# Pressure of a photon and pair gas: a wrong boundary condition

I set $\hbar=c=k_B=1$, take free fields in infinite volume and subtract the vacuum pressure. The plasma has $T=$ 5 MeV, zero net charge and neglected electron mass $m$.

## Wrong attempt

**This attempt gives a wrong pressure.** In Feynman gauge, four photon components minus two ghosts leave two bosonic degrees of freedom:

$$P_\gamma=-\tfrac12(4-2)\int\!\frac{d^3p}{(2\pi)^3}\,T\sum_n\ln(\omega_n^2+p^2),\qquad \omega_n=2\pi nT .$$

The $E$-derivative of $T\sum_n\ln(\omega_n^2+E^2)$ is $\coth(E/2T)$. I integrate it and drop the $E$-independent constant, which belongs to the measure:

$$T\sum_n\ln(\omega_n^2+E^2)\to E+2T\ln(1-e^{-E/T}).$$

Without the vacuum term $E$, this gives $P_\gamma=\pi^2T^4/45$.

For the electron field, the Dirac determinant gives $\ln(\omega_n^2+p^2)$ with factor $+2$. I reuse the same frequencies:

$$P_e^{\rm wrong}=4T\int\!\frac{d^3p}{(2\pi)^3}\ln(1-e^{-p/T})=-\frac{2\pi^2T^4}{45}.$$

The wrong total is $P^{\rm wrong}=-\pi^2T^4/45$.

## Symptom

The pressure is negative. With the vacuum energy subtracted, $H$ has eigenvalue 0 on the vacuum and no negative eigenvalue. Hence $Z=\mathrm{Tr}\,e^{-H/T}\ge1$ and $P=(T/V)\ln Z\ge0$.

## Faulty line

The fault is $\omega_n=2\pi nT$ for electrons. The trace over Grassmann coherent states joins $\psi(1/T)$ to $-\psi(0)$, so $\omega_n=(2n+1)\pi T$. Periodic fields instead give $\mathrm{Tr}\,(-1)^Fe^{-H/T}$, where $F$ is the fermion number: one mode of energy $E$ yields $1-e^{-E/T}$ in place of $1+e^{-E/T}$. The ghosts stay periodic, because their determinant must cancel periodic photon modes.

## Mended derivation

I let $\mu$ multiply the number of electrons minus positrons, which shifts $\omega_n$ to $\omega_n+i\mu$. With odd frequencies, summed symmetrically, the $E$-derivative of the log sum is

$$\tfrac12\left[\tanh\frac{E-\mu}{2T}+\tanh\frac{E+\mu}{2T}\right].$$

Integrating over $E$ and removing the vacuum term, I get

$$P_e=2T\int\!\frac{d^3p}{(2\pi)^3}\sum_{\pm}\ln\left(1+e^{-(E\mp\mu)/T}\right).$$

For $m=0$, integration by parts gives

$$P_e=\frac1{3\pi^2}\int_0^\infty\!dp\,p^3\,[f(p-\mu)+f(p+\mu)],\qquad f(x)=\frac1{e^{x/T}+1}.$$

I shift the variables and use $f(-x)=1-f(x)$. The integral becomes $\mu^4/4+\int_0^\infty(2x^3+6\mu^2x)f\,dx$, so

$$P_e=\frac{7\pi^2T^4}{180}+\frac{\mu^2T^2}{6}+\frac{\mu^4}{12\pi^2}.$$

The charge condition $\partial P_e/\partial\mu=\mu T^2/3+\mu^3/(3\pi^2)=0$ has the real root $\mu=0$. Therefore

$$P=P_\gamma+P_e=\frac{11\pi^2T^4}{180}.$$

If I keep $m$ and take $T\ll m$ at $\mu=0$, then $\ln(1+z)\simeq z$ and $E\simeq m+p^2/2m$. The Gaussian integral gives the leading pair pressure

$$P_e\simeq4T\left(\frac{mT}{2\pi}\right)^{3/2}e^{-m/T}.$$

The plot below shows $P_e/T^4$ at $\mu=0$ against $T/m$, with the mass kept in the full integral. The integral approaches the leading form at low temperature and levels off at the massless value at high temperature. At the plasma's $T=$ 5 MeV, marked by the vertical line, it is already close to the massless value.

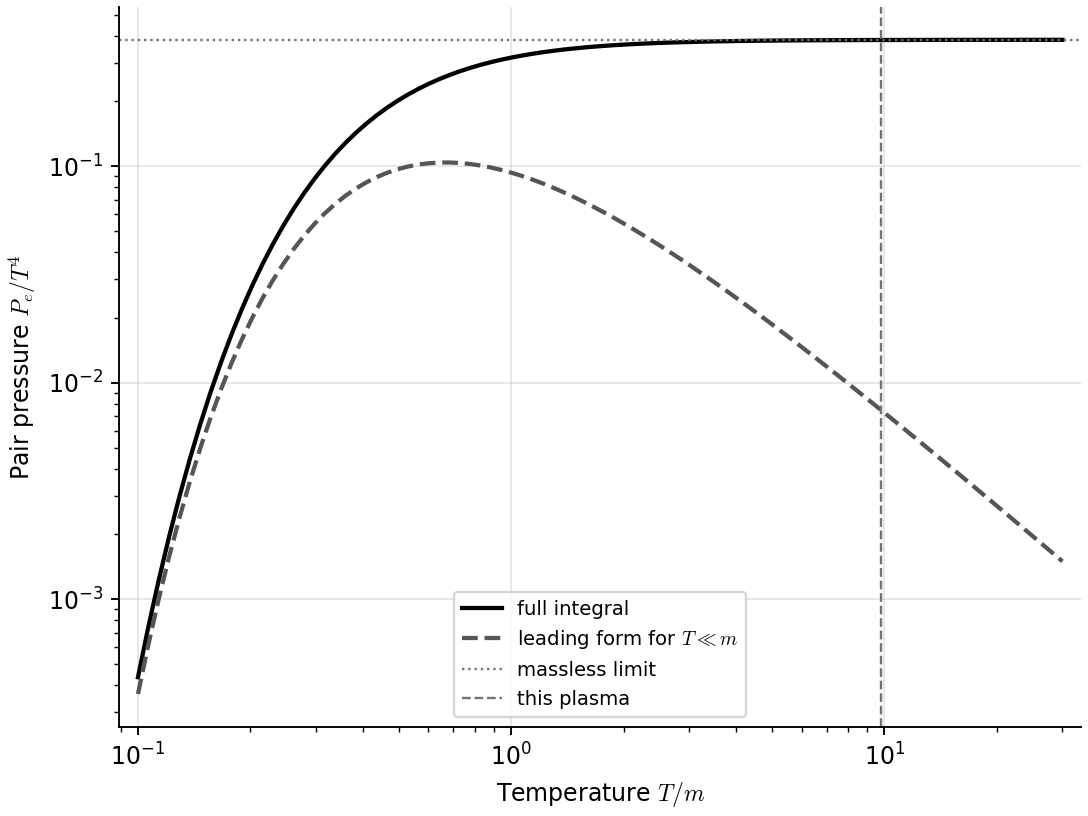

## Size of the error

Restoring units divides $T^4$ by $(\hbar c)^3$, with $T$ as an energy:

| | Total pressure (Pa) |
|---|---|
| Wrong | −2.86 × 10²⁷ |
| Mended | 7.86 × 10²⁷ |
| Wrong minus mended | −1.07 × 10²⁸ |

The wrong total is $-4/11$ of the mended one, so the error is $15/11$ of the true ideal-gas pressure in magnitude.